# First-order three-body exchange in the single-exchange approximation

## 1. Premises and definitions

Three monomers $A$, $B$, $C$ have clamped nuclei and $N_A$, $N_B$, $N_C$ electrons, $N$ in all. The Hamiltonian is nonrelativistic, and atomic units are used: lengths are in bohr, energies in hartree, the electron has charge $-1$, and $4\pi\varepsilon_0=1$. Assigning each labelled electron to one monomer splits the Hamiltonian into

$$H=H_0+V,\qquad H_0=H_A+H_B+H_C,\qquad V=V_{AB}+V_{AC}+V_{BC}.$$

Here $H_X$ describes the isolated monomer $X$, and $V_{XY}$ collects the Coulomb interactions between the particles of $X$ and those of $Y$. With electrons $i,j$ and nuclei $\mu,\nu$ of charges $Z_\mu,Z_\nu$,

$$V_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}\frac{Z_\mu Z_\nu}{R_{\mu\nu}}-\sum_{i\in A}\sum_{\nu\in B}\frac{Z_\nu}{r_{i\nu}}-\sum_{j\in B}\sum_{\mu\in A}\frac{Z_\mu}{r_{j\mu}}+\sum_{i\in A}\sum_{j\in B}\frac1{r_{ij}}.$$

The derivation rests on three premises.

1. Each monomer is in a normalised, nondegenerate singlet eigenstate $\Phi_X$ of $H_X$. This state is antisymmetric in the monomer's own electrons and decays at least exponentially as an electron is taken away.
2. The monomer states are frozen. The trimer is described by $\mathcal A\Phi_0$, where $\Phi_0=\Phi_A\Phi_B\Phi_C$ and $\mathcal A$ is the antisymmetriser of all $N$ electrons.
3. The monomers overlap weakly, and the energy is expanded in the number of electrons that change monomer.

Expectation values in the product state and Coulomb energies of two distributions are written

$$\langle O\rangle=\langle\Phi_0|O|\Phi_0\rangle,\qquad (f|g)=\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

The antisymmetriser $\mathcal A=(1/N!)\sum_\tau\operatorname{sgn}(\tau)\,\tau$, a sum over all permutations $\tau$, is a Hermitian projector that commutes with $H$. The mean energy of $\mathcal A\Phi_0$ is therefore $\langle H\mathcal A\rangle/\langle\mathcal A\rangle$. In the numerator $H_0$ acts to the left on its eigenfunction and gives the sum of the monomer energies. What remains is the first-order interaction energy,

$$E^{(1)}=\frac{\langle V\mathcal A\rangle}{\langle\mathcal A\rangle}.\tag{1}$$

The same formula applies to each dimer, with its own interaction and antisymmetriser and with the nuclei where they stand in the trimer. The three-body part is defined as

$$E_3=E^{(1)}_{ABC}-E^{(1)}_{AB}-E^{(1)}_{AC}-E^{(1)}_{BC}.\tag{2}$$

## 2. Expansion in the number of displaced electrons

The permutations that keep every electron in its own monomer form a subgroup of order $N_A!\,N_B!\,N_C!$. For any member $\sigma$ of this subgroup, premise 1 gives $\operatorname{sgn}(\sigma)\,\sigma\Phi_0=\Phi_0$. All permutations $\tau\sigma$ of one coset thus contribute the same term to $\mathcal A\Phi_0$, and one representative per coset suffices. A coset is specified by stating which electrons occupy $\Phi_A$, which $\Phi_B$ and which $\Phi_C$.

Call an electron *displaced* if it occupies another monomer than it does in $\Phi_0$. Each monomer must receive as many electrons as it gives up, and this fixes the first cases.

- With no displaced electron, the representative is the identity.
- A single displaced electron is impossible.
- Two displaced electrons trade places between two monomers. The representative is the transposition $\hat P_{ij}$ of their space and spin coordinates, with sign $-1$.
- With three displaced electrons, no monomer can give up two, since it would have to receive two others. Each monomer gives up one, and the three move round the triangle in one of two directions. The representatives are the cycles $\hat P_{ijk}$ and $\hat P_{ikj}$, with sign $+1$.

It follows that

$$\mathcal A\Phi_0=\frac{N_A!\,N_B!\,N_C!}{N!}\,\bigl(1+\hat P+\hat Q+\cdots\bigr)\Phi_0,\tag{3}$$

where $\hat P=\hat P_{AB}+\hat P_{AC}+\hat P_{BC}$ and

$$\hat P_{AB}=-\sum_{i\in A}\sum_{j\in B}\hat P_{ij},\qquad \hat Q=\sum_{i\in A}\sum_{j\in B}\sum_{k\in C}\bigl(\hat P_{ijk}+\hat P_{ikj}\bigr).\tag{4}$$

In a matrix element with $\langle\Phi_0|$, a displaced electron belongs to one monomer in the bra and to another in the ket. It contributes an overlap distribution, that is, a product of functions of two different monomers. A term with $m$ displaced electrons is said to be of order $S^m$, where $S$ stands for an intermonomer overlap integral.

To sort the orders, attach a factor $\lambda$ to each displaced electron and set $\lambda=1$ at the end. The prefactor in Eq. (3) cancels in Eq. (1), which becomes

$$E^{(1)}=\frac{\langle V\rangle+\lambda^2\langle V\hat P\rangle+\lambda^3\langle V\hat Q\rangle+O(\lambda^4)}{1+\lambda^2\langle\hat P\rangle+\lambda^3\langle\hat Q\rangle+O(\lambda^4)}.$$

The reciprocal of the denominator is $1-\lambda^2\langle\hat P\rangle-\lambda^3\langle\hat Q\rangle+O(\lambda^4)$, because the square of its leading correction is already of fourth order. Multiplying out,

$$E^{(1)}=\langle V\rangle+\lambda^2\bigl[\langle V\hat P\rangle-\langle V\rangle\langle\hat P\rangle\bigr]+\lambda^3\bigl[\langle V\hat Q\rangle-\langle V\rangle\langle\hat Q\rangle\bigr]+O(\lambda^4).\tag{5}$$

The first term is the electrostatic energy, and the rest is the first-order exchange energy. The **single-exchange approximation** keeps the terms through $\lambda^2$.

## 3. The three-body part

The operator $V_{AB}$ contains no coordinate of $C$, so in $\langle V_{AB}\rangle$ the factor $|\Phi_C|^2$ integrates to 1. This expectation value is the same in the trimer and in the dimer, and likewise for the other pairs. The electrostatic energy therefore cancels in Eq. (2), and $E_3$ consists of exchange terms.

The $\lambda^2$ term of Eq. (5) is linear in $V$ and in $\hat P$. It splits into nine contributions, one for each choice of an interacting pair and an exchanging pair. In three of them the two pairs coincide, as in

$$\langle V_{AB}\hat P_{AB}\rangle-\langle V_{AB}\rangle\langle\hat P_{AB}\rangle.$$

Monomer $C$ again integrates out. This is the single-exchange energy of the isolated dimer $AB$, and Eq. (2) removes it. Grouping the six remaining contributions by the exchanging pair gives

$$\boxed{\begin{aligned}E_3(S^2)&=\epsilon_{AB;C}+\epsilon_{AC;B}+\epsilon_{BC;A},\\ \epsilon_{AB;C}&=\langle(V_{AC}+V_{BC})\hat P_{AB}\rangle-\langle V_{AC}+V_{BC}\rangle\langle\hat P_{AB}\rangle.\end{aligned}}\tag{6}$$

The other two terms follow by relabelling. In each, two monomers exchange electrons and the third interacts with them through the Coulomb operator.

A dimer has no counterpart of $\hat Q$. The whole $\lambda^3$ term thus belongs to the three-body energy:

$$E_3=E_3(S^2)+E_{\rm cyc}+O(S^4),\qquad E_{\rm cyc}=\langle V\hat Q\rangle-\langle V\rangle\langle\hat Q\rangle.\tag{7}$$

Every term of $E_{\rm cyc}$ contains one overlap distribution for each side of the triangle, so it is of order $S_{AB}S_{BC}S_{CA}$. It vanishes if any one pair has no overlap, whereas $\epsilon_{AB;C}$ requires no overlap with $C$.

## 4. The exchange-deformation density

The operator $\hat P_{AB}$ leaves the electrons of $C$ in place, so the integration over them in Eq. (6) can be done first. Let $\rho_C$ be the charge density of the isolated monomer $C$, nuclei included, and let

$$\phi_C(\mathbf r)=\int\frac{\rho_C(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'$$

be its electrostatic potential. Every term of $V_{AC}+V_{BC}$ couples one particle of $C$ to one particle of $A$ or $B$. Averaging over $\Phi_C$ leaves the particles of $A$ and $B$ in the potential $\phi_C$:

$$\langle\Phi_C|V_{AC}+V_{BC}|\Phi_C\rangle=\sum_{\mu\in A,B}Z_\mu\phi_C(\mathbf R_\mu)-\int\hat n(\mathbf r)\,\phi_C(\mathbf r)\,d^3r.\tag{8}$$

Here $\hat n(\mathbf r)=\sum_{i\in A,B}\delta(\mathbf r-\mathbf r_i)$ is the electron density operator of the pair. The nuclear sum is a constant $K$, and it drops out of Eq. (6) because $\langle K\hat P_{AB}\rangle-K\langle\hat P_{AB}\rangle=0$. The electronic term gives

$$\boxed{\epsilon_{AB;C}=\int\rho^{\rm ex}_{AB}(\mathbf r)\,\phi_C(\mathbf r)\,d^3r=(\rho^{\rm ex}_{AB}|\rho_C),}\tag{9}$$

with the **exchange-deformation charge density**

$$\rho^{\rm ex}_{AB}(\mathbf r)=-\bigl[\langle\hat n(\mathbf r)\hat P_{AB}\rangle-\langle\hat n(\mathbf r)\rangle\langle\hat P_{AB}\rangle\bigr].\tag{10}$$

This function contains no reference to $C$. To identify it, note that $\hat n$ is symmetric in all electrons of the pair and so commutes with the dimer antisymmetriser $\mathcal A_{AB}$. The electron density of the normalised state proportional to $\mathcal A_{AB}\Phi_A\Phi_B$ is then $\langle\hat n\mathcal A_{AB}\rangle/\langle\mathcal A_{AB}\rangle$. The expansion that led to Eq. (5), with $\hat n$ in place of $V$, turns this ratio into

$$\langle\hat n\rangle+\langle\hat n\hat P_{AB}\rangle-\langle\hat n\rangle\langle\hat P_{AB}\rangle+O(S^4).$$

The first term is the sum of the monomer electron densities. Hence $\rho^{\rm ex}_{AB}$ is, to order $S^2$, the change of charge density caused by antisymmetrising the pair.

Since $\int\hat n\,d^3r=N_A+N_B$ is a constant, the two terms of Eq. (10) have equal integrals:

$$\int\rho^{\rm ex}_{AB}\,d^3r=-(N_A+N_B)\bigl[\langle\hat P_{AB}\rangle-\langle\hat P_{AB}\rangle\bigr]=0.\tag{11}$$

The deformation is neutral whatever the charges of $A$ and $B$, and a constant added to $\phi_C$ leaves Eq. (9) unchanged. The three-body energy in the single-exchange approximation is the electrostatic energy of each pair's neutral deformation density in the potential of the third monomer. No multipole expansion has been used, so Eq. (9) includes the penetration of $\rho^{\rm ex}_{AB}$ into the charge cloud of $C$.

## 5. Two like atoms and a distant ion

Let $A$ and $B$ be like atoms or atomic ions in the same spherical state, a fixed distance $d$ apart. Put the origin at their midpoint and the $z$ axis through both nuclei. Let $C$ be a spherical ion of net charge $q$ at the position $\mathbf R_C$, with distance $R$ from the origin and polar angle $\theta$.

By Gauss's law, $\phi_C$ differs from $q/|\mathbf r-\mathbf R_C|$ by a term that decays with the electron cloud of $C$. The density $\rho^{\rm ex}_{AB}$ decays at least exponentially away from the pair. Replacing $\phi_C$ by the point-charge potential thus changes Eq. (9) by an amount that falls faster than any power of $1/R$. The same decay holds for $\epsilon_{AC;B}$, $\epsilon_{BC;A}$ and $E_{\rm cyc}$, since each contains overlap distributions with $C$.

For $r<R$ the point-charge potential has the Legendre expansion

$$\frac{q}{|\mathbf r-\mathbf R_C|}=q\sum_{l=0}^\infty\frac{r^l}{R^{l+1}}P_l(\cos\omega),$$

where $\omega$ is the angle between $\mathbf r$ and $\mathbf R_C$. The density is symmetric about the $z$ axis. By the addition theorem, the average of $P_l(\cos\omega)$ over the azimuth of $\mathbf r$ is $P_l(\cos\theta')P_l(\cos\theta)$, with $\theta'$ the polar angle of $\mathbf r$. This gives the asymptotic series

$$\epsilon_{AB;C}\sim q\sum_l\frac{P_l(\cos\theta)}{R^{l+1}}\int\rho^{\rm ex}_{AB}\,r^lP_l(\cos\theta')\,d^3r.$$

The $l=0$ term vanishes by Eq. (11). Inversion through the origin interchanges the two like atoms and leaves $\rho^{\rm ex}_{AB}$ unchanged, so all odd terms vanish as well. The first surviving moment is the **exchange quadrupole**

$$\Theta_{\rm ex}=\int\rho^{\rm ex}_{AB}(\mathbf r)\,\frac{3z^2-r^2}{2}\,d^3r,\tag{12}$$

and the next has $l=4$. Therefore

$$\boxed{E_3(S^2)=\frac{q\,\Theta_{\rm ex}\,P_2(\cos\theta)}{R^3}+O(R^{-5}).}\tag{13}$$

The energy is of second order in the overlap of $A$ with $B$, but falls as a power of the distance to the ion. Equations (6) and (9) rest on premises 1 to 3. Equation (13) requires in addition like spherical atoms, a spherical ion, and $R$ large compared with $d$ and with the sizes of the monomers.

## 6. The one-Gaussian effective-electron model

### Orbitals and integrals

Each ion $X$ is modelled by a point core of charge $Z_X$ at $\mathbf R_X$ and two effective electrons, coupled to a singlet, in the orbital

$$\chi_X(\mathbf r)=\left(\frac{2\alpha_X}{\pi}\right)^{3/4}e^{-\alpha_X|\mathbf r-\mathbf R_X|^2}.$$

The electron number and the exponents $\alpha_X$ are assumed parameters, and the net charge is $Z_X-2$. These functions are not eigenfunctions of the Coulomb Hamiltonians $H_X$, so the first-order energy of the model is *defined* by Eq. (1). No step after Eq. (1) used the eigenvalue equation, and the results above carry over.

Completing the square in the exponent gives the Gaussian product rule,

$$\chi_X\chi_Y=S_{XY}\,g_{XY},\qquad g_{XY}(\mathbf r)=\frac{e^{-|\mathbf r-\mathbf M_{XY}|^2/w_{XY}}}{(\pi w_{XY})^{3/2}}.\tag{14}$$

The distribution $g_{XY}$ integrates to 1. Its width parameter, its centre and the overlap integral are

$$w_{XY}=\frac1{\alpha_X+\alpha_Y},\qquad \mathbf M_{XY}=w_{XY}(\alpha_X\mathbf R_X+\alpha_Y\mathbf R_Y),$$

$$S_{XY}=\bigl(2w_{XY}\sqrt{\alpha_X\alpha_Y}\bigr)^{3/2}\exp\bigl(-\alpha_X\alpha_Yw_{XY}|\mathbf R_X-\mathbf R_Y|^2\bigr).$$

The charge density of an ion is $\rho_X=Z_X\delta_X-2g_{XX}$, where $\delta_X$ is a delta function at its core.

A normalised Gaussian of width parameter $w$ has the Fourier transform $e^{-k^2w/4}$, and the Coulomb kernel has the transform $4\pi/k^2$. For two Gaussians whose centres are $s$ apart and whose width parameters add up to $w$, the Coulomb energy is therefore

$$F(s,w)=\frac2\pi\int_0^\infty e^{-k^2w/4}\,\frac{\sin ks}{ks}\,dk=\frac{\operatorname{erf}(s/\sqrt w)}{s}.\tag{15}$$

A point core has zero width. The limits $F(s,0)=1/s$ and $F(0,w)=2/\sqrt{\pi w}$ complete the set of integrals.

### Spin factors

Each $\Phi_X$ is a product of a space function and a spin function, so the matrix element of a permutation factorises in the same way. In a singlet, the reduced spin density matrix of either electron is half the unit matrix, and spins on different ions are uncorrelated. A cycle of $m$ electrons from $m$ different ions then has a spin factor equal to $2^{-m}$ times the trace of the spin permutation. That trace counts the spin configurations left unchanged, which are two: all up and all down. The spin factor is $1/2$ for a transposition and $1/4$ for a three-cycle.

### Single exchanges

The operator $\hat P_{AB}$ contains four equivalent transpositions, each with sign $-1$ and spin factor $1/2$. In the space integral the two exchanged electrons each carry the distribution $\chi_A\chi_B$, and the other two carry $\chi_A^2$ and $\chi_B^2$. Hence

$$\langle\hat P_{AB}\rangle=-2S_{AB}^2,\qquad \langle\hat n\hat P_{AB}\rangle=-2\bigl[2S_{AB}\chi_A\chi_B+S_{AB}^2(\chi_A^2+\chi_B^2)\bigr].$$

With $\langle\hat n\rangle=2(\chi_A^2+\chi_B^2)$, Eqs. (10) and (14) give

$$\begin{aligned}\rho^{\rm ex}_{AB}&=4S_{AB}\chi_A\chi_B-2S_{AB}^2(\chi_A^2+\chi_B^2)\\&=-2S_{AB}^2\,(g_{AA}+g_{BB}-2g_{AB}).\end{aligned}\tag{16}$$

Antisymmetrisation removes $4S_{AB}^2$ electrons from the overlap distribution and puts half of that number on each ion, in agreement with Eq. (11). Inserting Eq. (16) into Eq. (9),

$$\epsilon_{AB;C}=-2S_{AB}^2\bigl[W_C(AA)+W_C(BB)-2W_C(AB)\bigr],\tag{17}$$

where, with $s=|\mathbf M_{XY}-\mathbf R_C|$,

$$W_C(XY)=(g_{XY}|\rho_C)=Z_CF(s,w_{XY})-2F(s,w_{XY}+w_{CC}).$$

The functions $r^lP_l(\cos\theta')$ are harmonic, so by the mean value theorem each spherical Gaussian has the multipole moments of a point charge at its centre. The dipole moment of Eq. (16) is thus

$$\boldsymbol\mu^{\rm ex}_{AB}=-2S_{AB}^2(\mathbf R_A+\mathbf R_B-2\mathbf M_{AB})=2S_{AB}^2\,\frac{\alpha_B-\alpha_A}{\alpha_B+\alpha_A}\,(\mathbf R_B-\mathbf R_A).\tag{18}$$

For unlike ions it points towards the ion with the larger exponent.

For like ions with exponent $\alpha$, the dipole vanishes and $S_{AB}=e^{-\alpha d^2/2}$. The deformation consists of charges $-2S_{AB}^2$ at $z=\pm d/2$ and $+4S_{AB}^2$ at the origin, so Eq. (12) gives

$$\Theta_{\rm ex}=2\,(-2S_{AB}^2)\left(\frac d2\right)^2=-d^2e^{-\alpha d^2}.\tag{19}$$

For a distant ion the error functions tend to 1 and $W_C\to q/s$. The Legendre expansion of the three inverse distances in Eq. (17) then yields

$$\epsilon_{AB;C}\sim-4qS_{AB}^2\sum_{l=2,4,\dots}\frac{(d/2)^l}{R^{l+1}}P_l(\cos\theta).\tag{20}$$

The first term reproduces Eq. (13) with the moment (19). Because $\Theta_{\rm ex}<0$, this term is positive for a cation on the perpendicular bisector, negative for a cation on the axis, and zero at $\cos^2\theta=1/3$.

### Cyclic exchanges

Consider a cycle that puts an electron of $A$ into $\chi_B$, one of $B$ into $\chi_C$ and one of $C$ into $\chi_A$. These electrons carry the distributions $S_{AB}g_{AB}$, $S_{BC}g_{BC}$ and $S_{CA}g_{CA}$, while the second electron of each ion keeps $g_{XX}$. The space integral of $V$ is therefore $S_{AB}S_{BC}S_{CA}$ times the mutual electrostatic energy of

$$\rho_A^+=\rho_A+g_{AA}-g_{AB},\quad \rho_B^+=\rho_B+g_{BB}-g_{BC},\quad \rho_C^+=\rho_C+g_{CC}-g_{CA}.$$

The opposite direction gives densities $\rho_A^-$, $\rho_B^-$, $\rho_C^-$, in which the subtracted Gaussians are $g_{AC}$, $g_{BA}$ and $g_{CB}$ respectively. Each direction comprises eight cycles with sign $+1$ and spin factor $1/4$, for a total weight of 2. Hence $\langle\hat Q\rangle=4S_{AB}S_{BC}S_{CA}$, and Eq. (7) becomes

$$E_{\rm cyc}=2S_{AB}S_{BC}S_{CA}\sum_\pm\sum_{X<Y}\bigl[(\rho_X^\pm|\rho_Y^\pm)-(\rho_X|\rho_Y)\bigr],\tag{21}$$

where $X<Y$ runs over the three pairs.

### Summation of all orders

In this model $\mathcal A\Phi_0$ is proportional to one determinant of six spin orbitals, which allows Eq. (1) to be evaluated without expansion. Let $\mathbf S$ be the matrix of the overlaps $S_{XY}$, and define dual orbitals

$$\tilde\chi_X=\sum_Y\chi_Y(\mathbf S^{-1})_{YX},\qquad \langle\chi_X|\tilde\chi_Y\rangle=\delta_{XY}.$$

Replacing the orbitals of the ket determinant by their duals multiplies it by a constant, which cancels in Eq. (1). The bra may be replaced by a plain product of spin orbitals, because $V$ is symmetric within each ion and the ket is antisymmetric. Biorthogonality then removes every permutation except the identity and, for a term $1/r_{ij}$, the transposition of $i$ and $j$. That transposition survives for equal spins, which is the case for two of the four electron pairs shared by two ions. The result is

$$E^{(1)}=\sum_{X<Y}\bigl[(\tilde\rho_X|\tilde\rho_Y)-2(\chi_X\tilde\chi_Y|\chi_Y\tilde\chi_X)\bigr],\qquad \tilde\rho_X=Z_X\delta_X-2\chi_X\tilde\chi_X.\tag{22}$$

Applying Eq. (22) to the trimer and to each dimer, with the dimer's own $2\times2$ overlap matrix, gives $E_3$ to all orders in the overlap.

When the overlaps with $C$ vanish, $\tilde\chi_C=\chi_C$ and $\tilde\chi_A=(\chi_A-S_{AB}\chi_B)/(1-S_{AB}^2)$, and likewise for $B$. Then $\tilde\rho_A+\tilde\rho_B-\rho_A-\rho_B=\rho^{\rm ex}_{AB}/(1-S_{AB}^2)$, so that

$$E_3\to\frac{\epsilon_{AB;C}}{1-S_{AB}^2}.\tag{23}$$

## 7. Numerical illustration: Cl⁻ Cl⁻ Na⁺

Let $A$ and $B$ represent Cl⁻ and let $C$ represent Na⁺, so that $Z_A=Z_B=1$, $Z_C=3$ and $q=1$. The assumed exponents are 0.1 bohr⁻² for the anions and 0.5 bohr⁻² for the cation. All results below are those of the model with these exponents.

The anions are held at $d=$ 7.5 bohr, where $S_{AB}=$ 0.0601. Their deformation density has a central charge of 0.0144 elementary charges, and Eq. (19) gives $\Theta_{\rm ex}=$ −0.203 atomic units.

The cation lies on the perpendicular bisector, $\theta=\pi/2$. There $\epsilon_{AC;B}=\epsilon_{BC;A}$ by symmetry, and the quadrupole term of Eq. (13) is $-q\Theta_{\rm ex}/(2R^3)$. The table lists the single-exchange terms from Eq. (17), the cyclic term from Eq. (21) and the all-order value from Eq. (22). Energies are in meV.

| $R$ (bohr) | Quadrupole term | $\epsilon_{AB;C}$ | $\epsilon_{AC;B}+\epsilon_{BC;A}$ | $E_3(S^2)$ | $E_{\rm cyc}$ | $E_3$, all orders |
|---|---|---|---|---|---|---|
| 3.75 | 52.3 | 31.3 | −20.2 | 11.1 | −20.7 | −7.45 |
| 5 | 22.1 | 15.9 | −2.51 | 13.4 | −3.13 | 10.5 |
| 7.5 | 6.54 | 5.53 | −0.00358 | 5.52 | −0.0144 | 5.53 |
| 15 | 0.818 | 0.781 | 1.05 × 10⁻¹⁴ | 0.781 | −3.28 × 10⁻¹⁵ | 0.784 |

In the first row the triangle has a right angle at the cation, and each anion–cation distance is 5.30 bohr. The overlap is $S_{AC}=$ 0.0618, and by Eq. (18) each anion–cation pair has an exchange dipole of 0.0270 atomic units directed towards the cation. The two anion–cation terms are negative and cancel part of the positive anion–anion term. The cyclic term is negative and larger in magnitude than the remaining sum, so $E_3(S^2)$ and the all-order $E_3$ have opposite signs at this geometry. The terms of order $S^4$ and higher contribute 2.19 meV.

Moving the cation outwards reduces $S_{AC}$ and $S_{BC}$ at fixed $S_{AB}$. At $R=$ 7.5 bohr, $S_{AC}$ has fallen to 0.00184, and the single-exchange approximation agrees with the all-order value to better than 1 percent.

The distance $R$ is varied continuously in the plot, which compares the all-order $E_3$ with its approximations for the cation on the perpendicular bisector and $d=$ 7.5 bohr. At large $R$ the curves merge with $\epsilon_{AB;C}$, except for the quadrupole term, which approaches it slowly from above. Closer in, the anion–cation exchanges pull $E_3(S^2)$ below $\epsilon_{AB;C}$, and the cyclic term is needed to follow the all-order energy through its change of sign between 5 and 3.75 bohr.

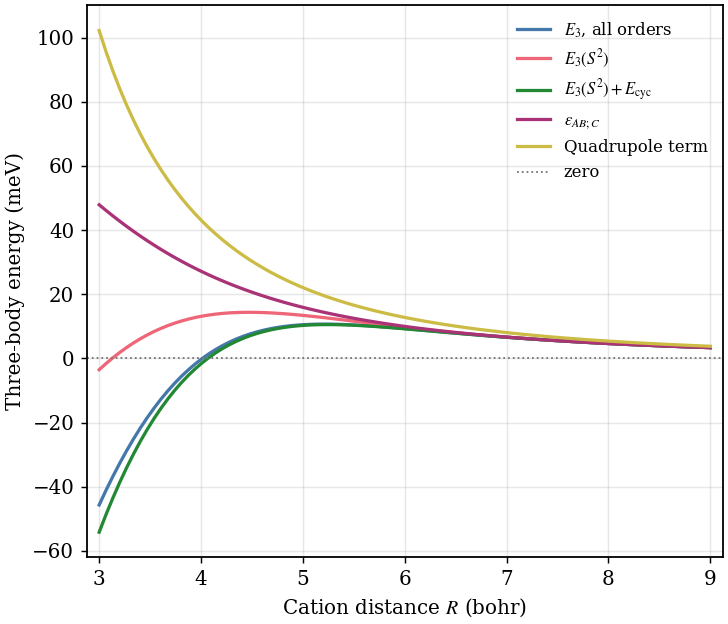

At $R=$ 15 bohr, the ratio of the all-order energy to $\epsilon_{AB;C}$ is 1.0036, which is the factor $1/(1-S_{AB}^2)$ of Eq. (23). The ratio of $\epsilon_{AB;C}$ to the quadrupole term is 0.955. With $P_2(0)=-1/2$ and $P_4(0)=3/8$, the first two terms of Eq. (20) give $1-3d^2/(16R^2)=$ 0.953 for this ratio. Placing the cation on the axis at the same distance reverses the sign, as $P_2(\cos\theta)$ requires: Eq. (17) then gives −1.74 meV, and the quadrupole term is −1.64 meV.